Dear colleague,

Suppose the temperature $T_m$ of your permittivity maximum follows a Vogel-Fulcher law

$$\omega=\omega_V\exp\left[-\frac{B}{T_m-T_A}\right].$$

I shall derive this law, in the low-frequency limit, from smoothness of the permittivity in $T$ and $1/\ln(\omega_0/\omega)$, a rounded static peak and a positive mixed derivative there. I shall then give a model in which it holds while every relaxation time stays finite at $T_A$. The law for $T_m$ therefore does not by itself prove freezing at $T_A$.

## Conventions and premises

$\varepsilon'(\omega,T)$ is the real part of the relative permittivity in linear response, at angular frequency $\omega=2\pi f$. "Static" means the limit $\omega\to0$ at fixed $T$, and $\ln$ is the natural logarithm. With a reference frequency $\omega_0>\omega$, define

$$y=\frac{1}{\ln(\omega_0/\omega)},\qquad \omega=\omega_0e^{-1/y}.$$

Thus $y>0$, and $y\to0$ as $\omega\to0$. Subscripts $T$ and $y$ on $\varepsilon$ denote partial derivatives. The premises are these.

1. In a closed temperature window and for small $y$, $\varepsilon'(\omega,T)=\varepsilon(T,y)$, where $\varepsilon$ has partial derivatives up to third order that are continuous up to and including the edge $y=0$.
2. The static curve $\varepsilon(T,0)$ has a single highest point in the window, at an interior temperature $T_A$, and $\varepsilon_{TT}(T_A,0)<0$.
3. $\varepsilon_{Ty}(T_A,0)>0$.

No premise mentions a relaxation time.

## Step 1: the maximum moves along a smooth curve

By Whitney's extension theorem, $\varepsilon$ can be continued to small negative $y$ with three continuous derivatives. This continuation is a mathematical aid and carries no physical meaning.

At $(T_A,0)$ we have $\varepsilon_T=0$ and $\varepsilon_{TT}\neq0$. The implicit function theorem, applied to the twice continuously differentiable function $\varepsilon_T$, gives one curve $T_m(y)$ near that point with

$$\varepsilon_T(T_m(y),y)=0,\qquad T_m(0)=T_A.$$

The curve is twice continuously differentiable. By continuity $\varepsilon_{TT}<0$ near the point, so the stationary point is a local maximum.

It is also the highest point in the window. Choose a small $h>0$. For $|T-T_A|\ge h$, premise 2 and the closed window give a gap $d>0$ with $\varepsilon(T,0)\le\varepsilon(T_A,0)-d$. By uniform continuity, $|\varepsilon(T,y)-\varepsilon(T,0)|<d/2$ throughout the window once $y$ is small enough. Hence $\varepsilon(T,y)<\varepsilon(T_A,y)$ for all $|T-T_A|\ge h$. The highest point therefore lies within $h$ of $T_A$, where the stationary point is $T_m(y)$.

## Step 2: slope and curvature of the curve

Differentiate $\varepsilon_T(T_m(y),y)=0$ once with respect to $y$:

$$\varepsilon_{TT}T_m'+\varepsilon_{Ty}=0.$$

At $y=0$ this gives

$$B\equiv T_m'(0)=-\left.\frac{\varepsilon_{Ty}}{\varepsilon_{TT}}\right|_{(T_A,0)}>0,$$

where the sign follows from premises 2 and 3. Differentiate once more:

$$\varepsilon_{TTT}T_m'^2+2\varepsilon_{TTy}T_m'+\varepsilon_{Tyy}+\varepsilon_{TT}T_m''=0.$$

With $C\equiv T_m''(0)/2$,

$$C=-\left.\frac{\varepsilon_{TTT}B^2+2\varepsilon_{TTy}B+\varepsilon_{Tyy}}{2\,\varepsilon_{TT}}\right|_{(T_A,0)}.$$

Taylor's theorem then gives

$$T_m-T_A=By+Cy^2+o(y^2).$$

## Step 3: inversion to the Vogel-Fulcher law

Divide $B$ by this shift:

$$\frac{B}{T_m-T_A}=\frac1y\,\frac{1}{1+(C/B)y+o(y)}=\frac1y-\frac CB+o(1).$$

Since $1/y=\ln(\omega_0/\omega)$,

$$\ln\frac{\omega_0}{\omega}=\frac{B}{T_m-T_A}+\frac CB+o(1).$$

Exponentiation yields the result:

$$\boxed{\;\omega=\omega_V\exp\left[-\frac{B}{T_m-T_A}\right]\,[1+o(1)],\qquad \omega_V=\omega_0e^{-C/B}\;}$$

as $\omega\to0$. The quadratic coefficient $C$ matters here. Its contribution to $T_m$ vanishes faster than $By$, but it multiplies the frequency by a constant factor. The prefactor equals $\omega_0$ if $C=0$.

The result does not depend on the choice of $\omega_0$. Replace $\omega_0$ by $\lambda\omega_0$ with fixed $\lambda>0$, and call the new variable $y_1$. Then $1/y_1=1/y+\ln\lambda$, so

$$y=\frac{y_1}{1-y_1\ln\lambda}=y_1+y_1^2\ln\lambda+O(y_1^3).$$

Smoothness in $y$ is thus smoothness in $y_1$. The slope $B$ is unchanged, and $C$ becomes $C+B\ln\lambda$. The new prefactor is $\lambda\omega_0e^{-C/B-\ln\lambda}=\omega_V$, as before.

## Step 4: a model whose relaxation times do not diverge at $T_A$

Consider independent relaxing units with fixed energy barriers $E\ge0$ and Arrhenius times

$$\tau(E,T)=\tau_0e^{E/k_BT},\qquad \tau_0=1/\omega_0.$$

Let each unit respond as a Debye relaxator, and let the barriers carry the normalised weight

$$p(E)=\frac{E_0}{(E_0+E)^2},\qquad \int_0^E p\,dE'=\frac{E}{E+E_0}.$$

The permittivity is

$$\varepsilon'(\omega,T)=\varepsilon_\infty+\chi(T)\,g,\qquad g=\int_0^\infty\frac{p(E)\,dE}{1+\omega^2\tau^2},$$

with constant $\varepsilon_\infty$ and a rounded static susceptibility

$$\chi(T)=\frac{\chi_A}{1+(T-T_A)^2/(2\delta^2)}.$$

The barrier law and the form of $\chi(T)$ are assumptions of the model. We must check that it satisfies the premises.

**Rewriting the integral.** Put $\theta=E_0/k_B$, $a=\theta/T$ and $u=E/k_BT-1/y$. Then $\omega\tau=e^u$. Integrate by parts, using $E/(E+E_0)$ as the antiderivative of $p$. The boundary terms vanish, because this antiderivative is zero at $E=0$ and the Debye factor is zero at infinite $E$. The result is

$$g(a,y)=\int_{-1/y}^{\infty}w(u)\left[1-\frac{ay}{1+(u+a)y}\right]du,\qquad w(u)=\frac{1}{2\cosh^2u}.$$

**Smoothness at the edge.** Keep $T$ in a closed window of positive temperatures.

- For $u\ge-1/(2y)$ the denominator is at least $1/2$. Each partial derivative of the bracket with respect to $a$ or $y$ is then bounded by a polynomial in $|u|$, which $w$ makes integrable.
- For $-1/y\le u<-1/(2y)$ the denominator is at least $ay$. The derivatives are then bounded by a power of $1/y$ times a constant, while $w\le2e^{-2|u|}\le2e^{-1/y}$. This part vanishes as $y\to0$.
- Terms from differentiating the lower limit contain $w$ or its derivatives at $u=-1/y$. They are bounded by powers of $1/y$ times $e^{-2/y}$ and vanish too.

By dominated convergence all partial derivatives of $g$ are continuous up to $y=0$, so premise 1 holds.

**Expansion.** The weight satisfies $\int w\,du=1$ and $\int uw\,du=0$ over the whole line, the latter because $w$ is even. Expanding the bracket to second order gives

$$g=1-ay+a^2y^2+O(y^3).$$

In particular $g\to1$ in the static limit, so the static curve is $\varepsilon_\infty+\chi(T)$. It peaks at $T_A$, and premise 2 holds.

**Derivatives at $(T_A,0)$.** Here $\chi'=\chi'''=0$ and $\chi''=-\chi_A/\delta^2$. With $a=\theta/T$,

$$\varepsilon_{TT}=-\frac{\chi_A}{\delta^2},\qquad \varepsilon_{Ty}=\frac{\chi_A\theta}{T_A^2},\qquad \varepsilon_{TTT}=0,$$

$$\varepsilon_{TTy}=\chi_A\left(\frac{\theta}{T_A\delta^2}-\frac{2\theta}{T_A^3}\right),\qquad \varepsilon_{Tyy}=-\frac{4\chi_A\theta^2}{T_A^3}.$$

Premise 3 holds because $\varepsilon_{Ty}>0$. The formula for $B$ gives

$$B=\frac{\theta\delta^2}{T_A^2}.$$

For $C$, insert the derivatives and use $\theta\delta^2=BT_A^2$:

$$2C=\delta^2\left(2B\varepsilon_{TTy}+\varepsilon_{Tyy}\right)/\chi_A=\frac{2B\theta-4B^2-4B\theta}{T_A}.$$

Therefore

$$C=-\frac{B(\theta+2B)}{T_A},\qquad \omega_V=\omega_0\exp\left(\frac{\theta+2B}{T_A}\right).$$

The model obeys the Vogel-Fulcher law for $T_m$ as $\omega\to0$, with a prefactor larger than its attempt frequency $\omega_0$.

## Step 5: what happens to the relaxation times

For every fixed barrier, $\ln\tau=\ln\tau_0+E/k_BT$ is finite and smooth at $T_A$. The same holds for quantiles of the distribution. A fraction $q<1$ of the weight has barriers below $E_q=qE_0/(1-q)$, and hence times below

$$\tau_q(T)=\tau_0\exp\left[\frac{q}{1-q}\,\frac{\theta}{T}\right].$$

None of these times diverges at $T_A$.

The shift of $T_m$ has another origin. Units with $\omega\tau>1$ have $E>k_BT/y$, and their weight is

$$1-\frac{k_BT/y}{k_BT/y+E_0}=\frac{ay}{1+ay}.$$

This slow weight falls smoothly on heating, because $a=\theta/T$ does. At finite frequency the static curve thus loses more on the cold side of its peak than on the warm side, and the maximum moves up in temperature.

Premise 3 does demand a long tail of slow units. Suppose instead that all times in a Debye distribution were below one finite $\tau_{\max}$ throughout a neighbourhood of $T_A$. From $1-1/(1+\omega^2\tau^2)\le\omega^2\tau^2$,

$$0\le\varepsilon(T,0)-\varepsilon(T,y)\le\chi(T)\,(\omega_0\tau_{\max})^2e^{-2/y}.$$

The right side vanishes faster than any power of $y$. Hence $\varepsilon_y(T,0)=0$ for all $T$ in the neighbourhood, so $\varepsilon_{Ty}=0$ and premise 3 fails. In the model above, the tail of unbounded times is present at every temperature in the window, and $T_A$ is not singled out by it.

## Numerical illustration: a model for BaZr$_x$Ti$_{1-x}$O$_3$

Take the composition $x$ = 0.35. I use the model of Step 4 with these assumed parameters: $T_A$ = 120 K, $\delta$ = 60 K, $E_0$ = 0.03 eV and $\omega_0$ = 10¹³ s$^{-1}$. The numbers below belong to this model and are not measured properties of the ceramic.

The barrier scale corresponds to $\theta$ = 348 K. The formulas of Step 4 give

$$B=\frac{\theta\delta^2}{T_A^2}$$

= 87.0 K and $\omega_V$ = 7.76 × 10¹⁴ s$^{-1}$.

The table compares three values of $T_m$. The first is the maximum found numerically from the full Debye integral. The second is the Vogel-Fulcher law, $T_A+B/\ln(\omega_V/\omega)$. The third keeps the slope alone, $T_A+B/\ln(\omega_0/\omega)$.

| $f$ (Hz) | $\ln(\omega_0/\omega)$ | Full integral (K) | Vogel-Fulcher (K) | Slope alone (K) |
|---|---|---|---|---|
| 10 | 25.8 | 122.90 | 122.89 | 123.37 |
| 1000 | 21.2 | 123.44 | 123.41 | 124.11 |
| 100000 | 16.6 | 124.21 | 124.16 | 125.25 |

In all three rows the shift $T_m-T_A$ from the Vogel-Fulcher law agrees with the full integral to within 2 percent. The law with $\omega_V$ is closer than the one with $\omega_0$ in each row.

Now treat the three numerical maxima as data and fit $T_m=T_0+B_f/(L+c)$, where $L=\ln(\omega_0/\omega)$. The frequencies are in equal ratios, so the $L_i$ are equally spaced. With $r=(T_3-T_2)/(T_2-T_1)$, numbered from the lowest frequency, the fit equations give

$$r=\frac{L_1+c}{L_3+c},\qquad c=\frac{L_1-rL_3}{r-1},$$

$$B_f=\frac{(T_3-T_2)(L_2+c)(L_3+c)}{L_2-L_3},\qquad T_0=T_3-\frac{B_f}{L_3+c}.$$

The outcome is $B_f$ = 85.0 K and $T_0$ = 120.03 K, which lies within 1 K of the temperature $T_A$ of the static peak.

At $T_A$ itself the median relaxation time, $q=1/2$, is $\tau_0e^{\theta/T_A}$ = 1.82 ps. A fraction 0.9 of the weight relaxes faster than 21.9 ms. Reading the law for $T_m$ as a relaxation time $\omega_V^{-1}\exp[B/(T-T_A)]$ would give infinity as $T$ falls to $T_A$. In this model that divergence describes the position of a maximum, and no unit's relaxation time shares it.

The plot below compares the time read from the Vogel-Fulcher law with the median relaxation time and with $\tau_q$ for $q$ = 0.9, all for the parameters above; the points mark $1/\omega$ at the three numerical maxima. On cooling towards $T_A$ = 120 K, which lies just to the left of the plotted range, the Vogel-Fulcher time climbs by many decades and follows the points. The two relaxation times hardly change over the same range.

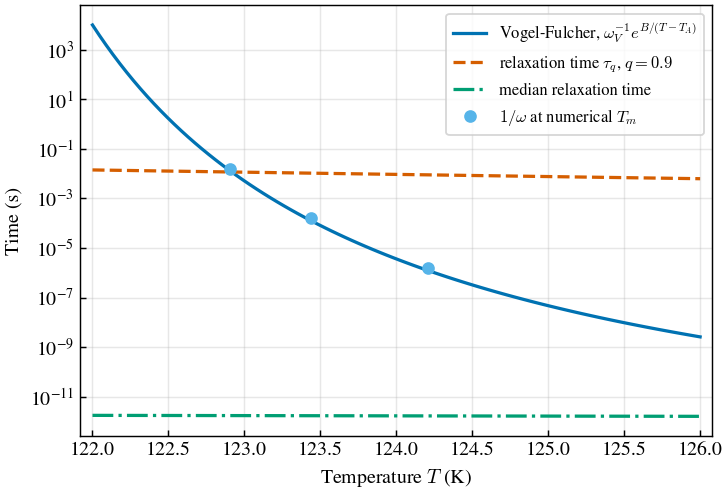

